Diffusive depletion layer behind an infinitely reactive ALD front

A precursor that flows into a channel with fresh walls saturates them from the inlet onward, so the boundary between saturated and fresh wall travels downstream. This page derives the speed of that boundary, called the front, and the gas concentration behind it, for instantaneous and irreversible uptake in the presence of axial dispersion. The speed follows from counting molecules and does not contain the dispersion coefficient D. The concentration falls to zero at the front across a layer of length D/(u − v), where u is the gas velocity and v the front speed. We then show that this solution is the limit of a front with a finite reaction rate, and evaluate it for a model of diethylzinc carried by a slow Ar purge flow.

1. Premises and conventions

P1. Geometry. The channel is straight, with constant cross-sectional area A and constant reactive perimeter b. The wall area per unit gas volume is s = b/A. For two wide parallel plates a gap h apart, both reactive, s = 2/h. The coordinate x increases in the direction of flow, and t is time. The channel is unbounded in both directions, except in Section 6, where it has an inlet.

P2. Gas. The model is one-dimensional: a single number density c(x, t) ≥ 0 describes the precursor at each cross-section. The temperature is uniform. The carrier gas moves with a constant mean velocity u > 0, which neither the uptake nor the gaseous reaction products alter. The precursor does not react in the gas phase.

P3. Transport. The precursor flux along the channel, in molecules per unit cross-section and unit time, is the sum of a convective and a dispersive part,

   J = uc − D ∂c/∂x.   (1)

The axial dispersion coefficient D > 0 is a constant that stands for all axial spreading, molecular diffusion included. The density c is continuous and piecewise smooth, so that J is finite.

P4. Surface. A unit area of fresh wall consumes Nₛ precursor molecules and is then saturated. The coverage θ(x, t), with 0 ≤ θ ≤ 1, is the fraction of this capacity that has been used. Bound molecules neither desorb nor move along the wall, so θ at a given place does not decrease with time. Reaction products occupy no sites. We write

   n = sNₛ

for the capacity of the wall per unit gas volume. It has the dimension of a number density and can be compared directly with c.

P5. Instantaneous uptake. Precursor and unused capacity do not coexist at the same x:

   c(1 − θ) = 0.   (2)

This is the meaning of "infinitely reactive" on this page. Section 7 replaces P5 by a rate law.

P6. Steady motion. Both c and θ depend on x and t through the single coordinate y = x − vt, where the constant v is to be found. Far behind the front the gas has the feed density c₀ > 0 and the wall is saturated. Far ahead the gas is free of precursor and the wall is fresh:

   c → c₀ and θ → 1 as y → −∞,
   c → 0 and θ → 0 as y → +∞.   (3)

A prime denotes d/dy. The results of Sections 2 to 5 hold under P1 to P6.

2. The precursor balance

A precursor molecule is either in the gas or has been consumed by the wall. Per unit volume of channel the two populations are c and nθ. Uptake moves molecules from the first to the second and leaves their sum unchanged. The sum between two fixed positions x₁ and x₂ therefore changes by the difference of the fluxes through the two ends:

   d/dt ∫ (c + nθ) dx = J(x₁) − J(x₂),   (4)

with the integral taken from x₁ to x₂. We use this integral form because it remains valid when θ has a jump inside the interval.

Write F = c + nθ. By P6 the integral in (4) equals the integral of F(y) from y₁ = x₁ − vt to y₂ = x₂ − vt. Time enters through the limits, each of which moves at the rate −v, so the left side of (4) is v[F(y₁) − F(y₂)]. Collecting the terms that belong to each end gives

   J(y₁) − vF(y₁) = J(y₂) − vF(y₂).

The two positions are arbitrary, so J − vF has the same value K everywhere. With (1),

   (u − v)c − Dc′ − vnθ = K.   (5)

This is the total flux of precursor, free and bound, seen by an observer who moves at the speed v. For that observer the gas moves forward at u − v and the wall moves backward at v.

The constant is fixed far ahead of the front. There c and θ tend to zero, and (5) shows that c′ tends to −K/D. A function whose slope tends to a nonzero value grows without bound in magnitude, which contradicts c → 0. Hence K = 0, and

   Dc′ = (u − v)c − vnθ.   (6)

3. The speed of the front

Far behind the front, (3) and (6) show that Dc′ tends to (u − v)c₀ − vn. Since c tends to the finite value c₀, this limiting slope must be zero, by the argument just used. Therefore

   (u − v)c₀ = vn.   (7)

The left side is the rate at which precursor overtakes the front, per unit cross-section. The right side is the rate at which the advancing front takes in fresh capacity. Solving for v,

   v = u c₀/(c₀ + n) = u c₀/(c₀ + sNₛ).   (8)

Both c₀ and n are positive, so 0 < v < u. The velocity of the gas relative to the front is

   u − v = u n/(c₀ + n).   (9)

Equation (8) does not contain D. Its derivation also made no use of P5, so it holds for a steady front with any uptake law that respects the other premises.

We can now use (7) to replace vn in (6) by (u − v)c₀:

   Dc′ = (u − v)(c − c₀θ).   (10)

This first-order equation is likewise independent of the uptake law.

4. The profile

The coverage is a step. At a fixed position, y decreases with time because v > 0. By P4 the coverage there does not decrease with time, so θ is a non-increasing function of y. Far behind the front c is positive, and (2) then requires θ = 1. Far ahead θ is less than 1. A non-increasing function with these two properties has one point that separates the region θ = 1 from the region θ < 1. We call this point the front and place the origin y = 0 on it.

For y > 0 we have θ < 1, so (2) gives c = 0. Then c′ = 0 there as well, and (10) reduces to (u − v)c₀θ = 0. Since u − v and c₀ are positive, θ = 0. Thus

   θ = 1 for y < 0,   θ = 0 for y > 0.   (11)

No stretch of partly covered wall exists, however large D is.

The gas density is not a step. For y < 0 we put θ = 1 in (10):

   D (c − c₀)′ = (u − v)(c − c₀).

The general solution of this linear equation is

   c = c₀ + B exp[(u − v)y/D].

Because u − v is positive, the exponential dies away as y → −∞, and the condition far behind the front is met for any B. The constant is fixed at the front. The density is continuous by P3 and is zero just ahead, so c(0) = 0 and B = −c₀. The result is

   c = c₀[1 − exp((u − v)y/D)] for y < 0,
   c = 0 for y ≥ 0.   (12)

The exponent can be written y/ℓ, which defines the gas depletion length

   ℓ = D/(u − v) = (D/u)(1 + c₀/n).   (13)

The second form follows from (9). Equations (8), (11) and (12) satisfy (2), (3) and (6), and (6) implies the balance (4). A steady front therefore exists. Each step above was forced by the premises, so it is unique apart from the choice of origin.

5. Consequences

How the precursor reaches the front

Behind the front, the gas flux seen by the moving observer has a convective part (u − v)c and a dispersive part −Dc′. From (12) and (13),

   (u − v)c = (u − v)c₀[1 − exp(y/ℓ)],
   −Dc′ = (u − v)c₀ exp(y/ℓ).   (14)

Their sum is (u − v)c₀ at every y < 0, since the saturated wall takes up nothing. Far behind the front convection carries this flux. Across the depletion layer dispersion takes it over, and at the front, where c = 0, dispersion carries all of it. With (7),

   −Dc′(0⁻) = Dc₀/ℓ = (u − v)c₀ = vn,   (15)

where 0⁻ means that the front is approached from behind. The slope of c thus jumps from −c₀/ℓ to zero at the front, and the flux that ends there equals the rate at which fresh capacity is filled. The layer lies over wall that is already saturated: the gas there is depleted because it has to sustain the gradient that feeds the front.

The size of the layer

The density reaches a fraction f of its feed value at the distance ℓ ln[1/(1 − f)] behind the front, as follows by solving (12) for y. The number of molecules missing from the gas, per unit cross-section and relative to a step of height c₀, is

   ∫ (c₀ − c) dy = c₀ ∫ exp(y/ℓ) dy = c₀ℓ,   (16)

with the integrals taken from −∞ to 0. This deficit travels with the front and is constant in time. It makes no contribution to the rate of change in (4), which is why D drops out of the speed. As D → 0 at fixed u, c₀ and n, the length ℓ tends to zero and (12) tends to a step that moves at the same speed v.

What a fixed observer sees

The front reaches a fixed position x at the time t₀ = x/v. At that moment the wall there goes from fresh to saturated. For later times y = −v(t − t₀), and (12) becomes

   c = c₀[1 − exp(−(t − t₀)/τ)].   (17)

With the ratio γ = c₀/n, equations (8) and (9) read v = uγ/(1 + γ) and u − v = u/(1 + γ). The rise time is then

   τ = ℓ/v = D/[v(u − v)] = (D/u²)(1 + γ)²/γ.   (18)

The gas density reaches c₀/2 a time τ ln 2 after the wall at the same position has saturated. A gradual rise of the gas density is therefore compatible with an infinitely fast surface reaction. If u, c₀, v and τ are known, (7) and (18) can be inverted to give n = c₀(u − v)/v and D = vτ(u − v).

Dependence on flow and feed

At fixed D, c₀ and n, the speed v is proportional to u, the length ℓ to 1/u and the time τ to 1/u². Halving the flow velocity doubles the depletion length and multiplies the rise time by four.

At fixed u and D, equation (13) shows that ℓ exceeds D/u by the factor 1 + γ and tends to D/u for a lean feed, γ → 0. The rise time depends on the feed through (1 + γ)²/γ = 4 + (1 − γ)²/γ. It takes its least value, 4D/u², when the feed density equals the wall capacity per unit volume.

6. Starting from an empty channel

The steady solution also describes a channel x ≥ 0 that starts empty, provided the inlet is fed in a particular way. Put y = x − vt in (11) and (12). At t = 0 this gives c = 0 and θ = 0 for all x > 0, which is a purged channel with fresh walls. At later times the front stands at x = vt.

To find the feed, insert (12) in (1). Behind the front,

   J = uc₀[1 − exp(y/ℓ)] + (u − v)c₀ exp(y/ℓ)
     = c₀[u − v exp(y/ℓ)].   (19)

At the inlet y = −vt, and so y/ℓ = −t/τ. The required inlet flux is

   J(0, t) = c₀[u − v exp(−t/τ)].   (20)

It starts at (u − v)c₀ and rises to uc₀. Its relative shortfall from the constant feed uc₀ is (v/u) exp(−t/τ), which is at most v/u. The rest of this section takes (20) as the feed.

The dose Q, the number of molecules admitted per unit cross-section up to the time t, is the time integral of (20). Using vτ = ℓ,

   Q = c₀ut − c₀ℓ[1 − exp(−t/τ)].   (21)

A length L of wall is saturated at t = L/v. At that time t/τ = L/ℓ, and by (8) c₀ut = (c₀ + n)L. Hence

   Q = nL + G,   G = c₀L − c₀ℓ[1 − exp(−L/ℓ)].   (22)

The term nL is the amount consumed by the wall. The term G is the amount still in the gas, as integrating (12) from y = −L to y = 0 confirms. If the pulse ends at this moment, G is the gas inventory with which the purge begins.

The fraction of the dose that the wall has consumed by then is E = nL/Q. Without dispersion G would be c₀L and the fraction would be n/(c₀ + n). For D > 0, equation (22) gives G < c₀L, so E is larger than that value, while the time L/v is the same.

7. The limit of a finite reaction rate

Equations

We keep P1 to P4 and P6, and replace P5 by uptake of first order in the gas density and in the unused capacity:

   Nₛ ∂θ/∂t = κc(1 − θ).   (23)

The uptake coefficient κ > 0 is a constant with the dimension of a velocity. Equations (7), (8) and (10) still hold, and we keep (13) as the definition of ℓ. Introduce the scaled density φ = c/c₀ and the scaled coordinate ξ = y/ℓ. For a steady front ∂θ/∂t = −vθ′, so (10) and (23) become

   dφ/dξ = φ − θ,
   dθ/dξ = −Λφ(1 − θ).   (24)

The single parameter is

   Λ = κc₀ℓ/(vNₛ) = κsD/(u − v)²,   (25)

where the second form uses c₀/(vNₛ) = s/(u − v), which is (7) rearranged.

A front exists for every Λ > 0

The rest points of (24) in the (φ, θ) plane are (0, 0) and (1, 1). Near (0, 0) the linearised equations have solutions proportional to exp(−μξ), with θ = (1 + μ)φ and μ(1 + μ) = Λ. This quadratic has one positive and one negative root, so the origin is a saddle. By the stable manifold theorem, a trajectory approaches it as ξ → +∞ along the direction that belongs to the positive root. That direction lies inside the triangle 0 < φ < θ < 1.

Follow this trajectory toward decreasing ξ. Inside the triangle both φ and θ then grow, by (24), so it cannot reach the side φ = 0. It cannot reach the side θ = 1, because that line consists of trajectories itself and distinct trajectories do not meet. It cannot leave through the side φ = θ, because there φ is stationary while θ grows, which points into the triangle. Both variables are therefore monotonic and bounded, and they tend to a rest point, which must be (1, 1). This is a front that satisfies (3), with θ falling monotonically from 1 to 0 as ξ increases.

The width of the coverage edge

As a measure of the extent of partly covered wall, in units of ℓ, define

   W = ∫ θ(1 − θ) dξ,   (26)

with the integral over all ξ. For the step (11), W = 0. Two identities give a bound on W without solving (24).

For the first, differentiate φ(1 − θ) with the help of (24) and rearrange:

   θ(1 − θ) = −(1/Λ) dθ/dξ − φ dθ/dξ − d[φ(1 − θ)]/dξ.

Integrate over all ξ. The last term contributes nothing, because φ(1 − θ) is zero at both ends. Since θ is monotonic, it can serve as the integration variable in the other two terms, and

   W = 1/Λ + m,   m = ∫₀¹ φ dθ.   (27)

The second identity, which also follows from (24), is

   d[Λφ²(1 − θ) − θ²]/dξ = −(2φ + Λφ²) dθ/dξ.

The bracket on the left equals −1 far behind the front and 0 far ahead. Integration over all ξ gives

   1 = 2m + Λ ∫₀¹ φ² dθ.   (28)

By the Cauchy–Schwarz inequality the integral in (28) is at least m². Hence Λm² + 2m ≤ 1, and m cannot exceed the positive root of the corresponding quadratic, [√(1 + Λ) − 1]/Λ. Inserting this in (27),

   W ≤ √(1 + Λ)/Λ.   (29)

The distance from the sharp-front profile

The first equation of (24) can be written d[φ exp(−ξ)]/dξ = −θ exp(−ξ). Integrate it from ξ to +∞, where φ exp(−ξ) is zero:

   φ(ξ) = ∫ exp(ξ − η) θ(η) dη,   η from ξ to +∞.   (30)

If θ is the step (11), this integral is 1 − exp(ξ) for ξ < 0 and zero for ξ > 0, which is (12). Call that profile φ∞.

To compare the two fronts we must align them. Place the origin so that the integral of 1 − θ over ξ < 0 equals the integral of θ over ξ > 0, and call their common value a. Both integrals converge because W is finite. Their difference changes at unit rate as the origin is moved, so there is one such position. It is where a step holding the same amount of bound precursor would stand.

Let θ₀ be the coverage at this origin. Behind it θ ≥ θ₀, and ahead of it 1 − θ ≥ 1 − θ₀. Splitting (26) at the origin gives

   W ≥ θ₀a + (1 − θ₀)a = a.   (31)

By (30), φ − φ∞ is the integral of the difference between θ and the step, weighted by a factor between 0 and 1. That difference is negative behind the origin, with total area a, and positive ahead of it, also with total area a. The weighted integral therefore lies between −a and a. With (29) and (31),

   |φ − φ∞| ≤ √(1 + Λ)/Λ for all ξ.   (32)

The right side tends to zero as Λ → ∞. The profile (12) is thus the uniform limit of the finite-rate profiles, and (32) bounds the difference at any finite κ.

By (13) and (25), ℓ²/Λ = D/(κs). In units of length, (29) therefore reads

   ℓW ≤ √[D/(κs)] √(1 + 1/Λ).   (33)

When the flow is slowed with the other parameters fixed, Λ grows as 1/u². The bound (33) on the coverage edge then falls toward √[D/(κs)], while ℓ grows as 1/u. Slow flow therefore separates the two lengths and tightens the bound (32).

8. Numerical illustration: diethylzinc in Ar at slow purge flow

Diethylzinc is dosed into the Ar purge stream of a parallel-plate channel with a gap of 2 mm. The temperature is 450 K, the total pressure is 200 Pa and the mean gas velocity is u = 10 cm/s. The partial pressure of diethylzinc in the feed is p₀ = 2 Pa, a mole fraction of 1.0 %. The gas is taken to be ideal, so c₀ = p₀/(k_B T), with k_B the Boltzmann constant and T the temperature.

Three parameters are assumed: a dispersion coefficient D = 80 cm²/s, a wall capacity Nₛ = 5 molecules per nm² and, for the comparison with a finite rate, an uptake coefficient κ = 1 m/s. The results below belong to this model and are not measured properties of diethylzinc.

Densities. The gap gives s = 2/h = 10 cm⁻¹. The feed density and the wall capacity per unit volume are

   c₀ = 3.22 × 10¹⁴ cm⁻³,
   n = sNₛ = 5.00 × 10¹⁵ cm⁻³,

and their ratio is γ = 0.0644.

Speed and length. From (8), (9) and (13),

   v = 0.605 cm/s,
   u − v = 9.40 cm/s,
   ℓ = 8.52 cm.

The depletion length is 42.6 times the gap and exceeds D/u = 8 cm by 6.44 %. By (15), the flux that ends at the front is 3.02 × 10¹⁵ molecules per cm² of cross-section per second.

Profile. Equation (12) gives the following densities behind the front:

   1 cm behind: c/c₀ = 0.111
   5 cm behind: c/c₀ = 0.444
   10 cm behind: c/c₀ = 0.691
   20 cm behind: c/c₀ = 0.905

The wall is saturated at all four positions. The density reaches the fraction f = 0.95 of the feed value at 25.5 cm behind the front. At a fixed position the rise time (18) is τ = 14.1 s, and the density reaches c₀/2 at 9.76 s after the wall there has saturated.

The position y relative to the front is varied in the plot, which shows the density (12) and the coverage (11) for u = 5, 10 and 20 cm/s at fixed D = 80 cm²/s and γ = 0.0644. The coverage is the same step at all three velocities, while the gas density falls gradually over wall that is already saturated and reaches zero at the front. The depletion length, marked at ℓ = 8.52 cm for u = 10 cm/s, doubles each time the velocity is halved.

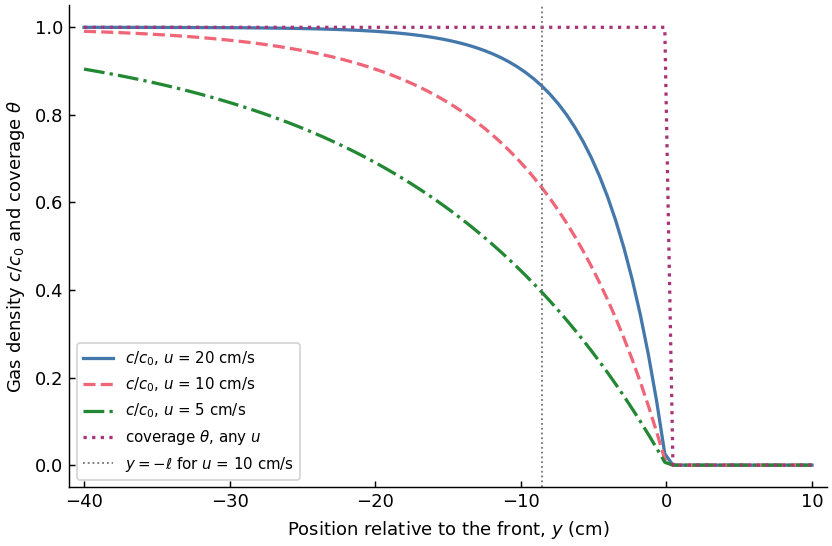

Dose. Let the channel start empty and be fed according to (20), so that the inlet flux begins at 94.0 % of uc₀. The front reaches L = 50 cm after 82.7 s. By (22), the dose up to then is Q = 2.63 × 10¹⁷ molecules per cm² of cross-section, of which G = 1.34 × 10¹⁶ per cm² are still in the gas. This inventory is 83.0 % of what the same length would hold without dispersion. The wall has consumed E = 94.9 % of the dose, against 94.0 % without dispersion.

Finite rate. With the assumed κ, equation (25) gives Λ = 906. By (32), the finite-rate density differs from (12) by at most 3.3 % of c₀ at any position. By (33), the width ℓW of the coverage edge is at most 2.8 mm. In this model the coverage edge is thus more than ten times narrower than the depletion layer of length ℓ = 8.52 cm that follows it.